Overlapping powder lines and the oxygen position in a cristobalite model

How does an oxygen coordinate fitted to a powder doublet respond to counting time, peak width, cell shape, a transfer of intensity and the neglect of correlations?

On the cross term. Fix the cell, peak shapes and background. The background-subtracted pattern y is then modelled by AI, where I lists the line intensities and column k of A samples the unit-area shape of line k. The errors of y are independent, and the fixed diagonal matrix W holds their inverse variances:

χ²_profile(I) = (y − AI)ᵀW(y − AI).

Put M = AᵀWA. The Pawley intensities I_P, with negative values allowed, solve MI_P = AᵀWy, so the residual e = y − AI_P obeys AᵀWe = 0. Inserting y − AI = e − A(I − I_P) therefore leaves no cross term:

χ²_profile(I) = χ²_Pawley + (I − I_P)ᵀM(I − I_P), with χ²_Pawley = eᵀWe.

On the minima. χ²_Pawley contains no atomic coordinate. A direct-space search on the last term thus has the same minima as a Rietveld fit with the same A and W. The vector MI_P = AᵀWy has covariance M, so I_P has covariance M⁻¹ when M is invertible. Coincident lines of equal shape have identical columns in A and enter only through their sum. M is then singular, but the identity holds for any solution I_P.

On the framework. Take body-centred tetragonal cristobalite with Si at (0, 0, 0) and (0, 1/2, 1/4), and O at (x, 1/4, 1/8), (−x, −1/4, 1/8), (1/4, −x, −1/8) and (−1/4, x, −1/8), plus the centring translation. The SiO₄ tetrahedra are turned about c by arctan 4x. Assume a = 5.0 Å, c = 7.5 Å, x = 0.09 and real X-ray scattering factors in the ratio β = f_O/f_Si = 0.6. All numbers below belong to this model.

With u = sin 2πx, summing f exp[2πi(hX + kY + lZ)] over the atomic positions (X, Y, Z) gives

F₁₁₂ = 4f_Si(1 − 2iβu), F₂₀₀ = 4f_Si(1 − 2βu²).

The multiplicities are 8 and 4. All other factors are taken equal for both lines and absorbed in a fixed scale, assumed to be K = 10⁵ counts. Labelling the reflection of F₁₁₂ as line 1 and that of F₂₀₀ as line 2,

I₁ = K(2 + 8β²u²), I₂ = K(1 − 2βu²)².

The slopes g = dI/dx have opposite signs:

g₁ = 16πKβ² sin 4πx = 16.4 K,
g₂ = −8πKβ(1 − 2βu²) sin 4πx = −8.94 K.

On the overlap. The model pattern contains just this doublet. In Q = 2π/d, with d the plane spacing, its splitting is

Δ = 2π[2/a − √(2/a² + 4/c²)] = 0.0708 Å⁻¹.

Assume Gaussian peaks of standard deviation s = 0.04 Å⁻¹. Points spaced by δQ are assumed to have variance B/δQ, set by a flat background of B = 10⁸ counts per Å⁻¹. Replacing sums by integrals,

M₁₁ = M₂₂ = m = 1/(2√π sB), M₁₂ = mr, r = exp(−Δ²/4s²) = 0.457.

On the error of x. Linearise I in x. Minimising the last term of the identity turns a change δI_P into

δx = gᵀM δI_P/(gᵀMg).

Since M δI_P has covariance M, the standard error σ of x obeys

1/σ² = gᵀMg = m|g|²(1 + κr), κ = 2g₁g₂/|g|² = −0.841.

Here σ = 0.00257. Negative κ means that the growth of one line partly cancels the decline of the other wherever they overlap. Each change below starts from this reference.

Change 1: count four times longer. K and B both quadruple, so |g|² gains a factor 16 while m loses a factor 4. The error should halve, and the formula gives σ = 0.00129.

Change 2: double the peak width. Halving m costs a factor √2, and the greater overlap adds cancellation, so σ must grow by more than √2. The overlap becomes r′ = 0.822, and the factor is

√[2(1 + κr)/(1 + κr′)] = 2.00.

Change 3: shorten c to a√2, keeping x, K and β. The lines coincide, so the cancellation increases and σ must rise. With r = 1, 1/σ² = m(g₁ + g₂)², and σ grows by

√[(1 + κr)/(1 + κ)] = 1.97.

The separate intensities are now undetermined, yet σ stays finite because their sum still varies with x.

Change 4: move ε = 1000 counts from the second line to the first in noise-free data. This imitates an increase of x, so the shift should be positive. With δI_P = ε(1, −1)ᵀ,

δx = ε(1 − r)(g₁ − g₂)/[|g|²(1 + κr)] = 6.417 × 10⁻⁴.

Without linearisation, minimising the whole profile gives 6.394 × 10⁻⁴, and minimising the correlated-intensity term gives the same value, 6.394 × 10⁻⁴. In the cell of change 3, the factor 1 − r removes the shift.

Change 5: discard the correlation. The extracted intensities have correlation coefficient −r, so noise tends to raise one and lower the other, again imitating a change of x. A fit that ignores this should understate its error.

Weighting each intensity by its own inverse variance, m(1 − r²), gives δx = gᵀδI_P/|g|². The curvature of this fit suggests a variance 1/[m(1 − r²)|g|²], whereas the actual variance is

gᵀM⁻¹g/|g|⁴ = (1 − κr)/[m(1 − r²)|g|²].

Relative to the reference σ, the quoted error is

√[(1 + κr)/(1 − r²)] = 0.882,

and the actual error is

√[(1 − κ²r²)/(1 − r²)] = 1.04.

The diagonal fit of this doublet thus reports a smaller error than the profile fit while having a larger one.

The standard error of x is plotted against the peak width s, with the cell, x, β, K and B at their reference values. For narrow peaks all errors follow the √s law of separate lines; as the lines overlap, σ rises above it and the actual error of the diagonal fit rises faster still. The quoted error stays below the actual one, and it also lies below σ until r reaches −κ at s = 0.085 Å⁻¹.

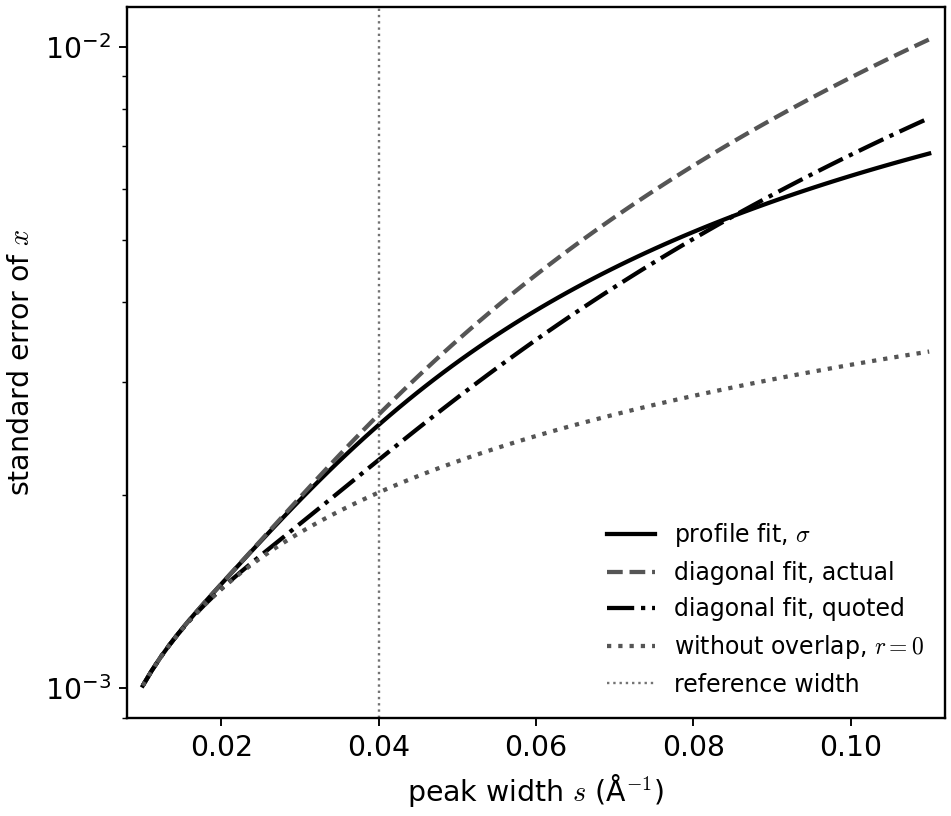

